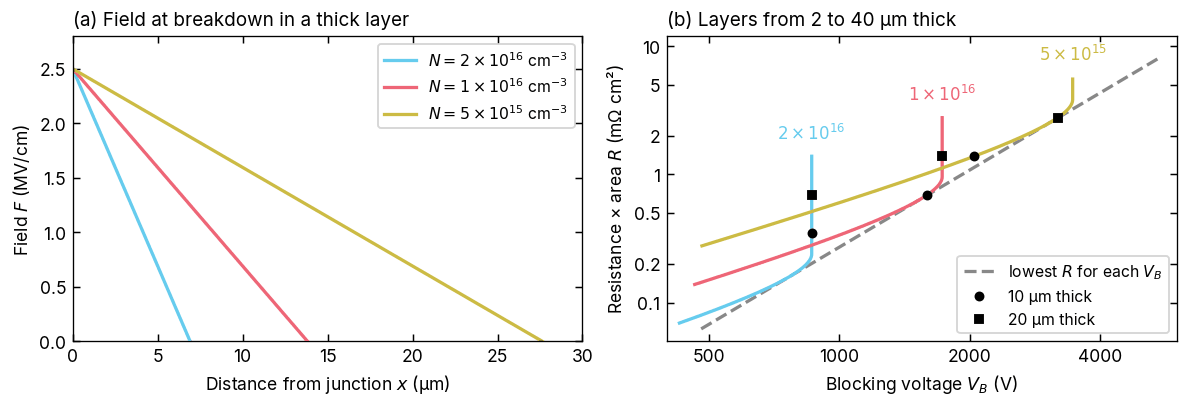

How much charge can a junction uncover before it breaks down? Panel (a) holds the answer, though no axis shows it.

The lines give the field in the drift layer of a power device, the part that holds off the voltage. The model is one-dimensional, with rough values for silicon carbide, and breakdown is set at a fixed peak field. Where there is field, the electrons have left and the donors, of density $N$, remain as positive charge. The donors uncovered per area are therefore $n = NW$, where $W$ is the distance at which a line reaches zero.

Take the yellow line, whose long base gives the smallest relative reading error. It ends at $W = 27.5 \pm 0.5$ µm, so

$$n = 5\times10^{15}\ \mathrm{cm^{-3}} \times 27.5\times10^{-4}\ \mathrm{cm} = (1.38 \pm 0.03)\times10^{13}\ \mathrm{cm^{-2}}.$$

Now read the foot of the red line and multiply by its own doping. The product agrees within the reading error, and so does that of the blue line. Gauss's law requires this: the peak field fixes the charge per area on which it ends, however deep that charge is spread. Each junction has the same budget of donors, and doping decides how quickly it is spent.

**A new case.** A budget also works where the doping isn't uniform. Let the first 5 µm be doped like the blue line, and a thick layer behind it like the yellow one. The first part spends

$$2\times10^{16}\ \mathrm{cm^{-3}} \times 5\times10^{-4}\ \mathrm{cm} = 1.0\times10^{13}\ \mathrm{cm^{-2}}.$$

The remaining $(0.38 \pm 0.03)\times10^{13}\ \mathrm{cm^{-2}}$ lasts for another $7.6 \pm 0.6$ µm. On the figure, follow the blue line to 5 µm, then continue from that height parallel to the yellow one.

**Your turn.** Swap the order: 5 µm of the light doping at the junction, then a thick layer of the heavy one. How far does the field reach, and which arrangement blocks more voltage? The voltage is the area under the field, and the heights you need at 5 µm are on the blue and yellow lines.

*Answer:* The light part spends only $0.25\times10^{13}\ \mathrm{cm^{-2}}$, and the rest is gone after about 5.7 µm more. The field now ends near 10.7 µm instead of 12.6 µm, yet the area grows from about 1.1 kV to 1.7 kV. Donors spent far from the junction leave the field high on the way there. In a real crystal, lighter doping at the junction somewhat lowers the peak field at breakdown, so the gain would be smaller than this estimate.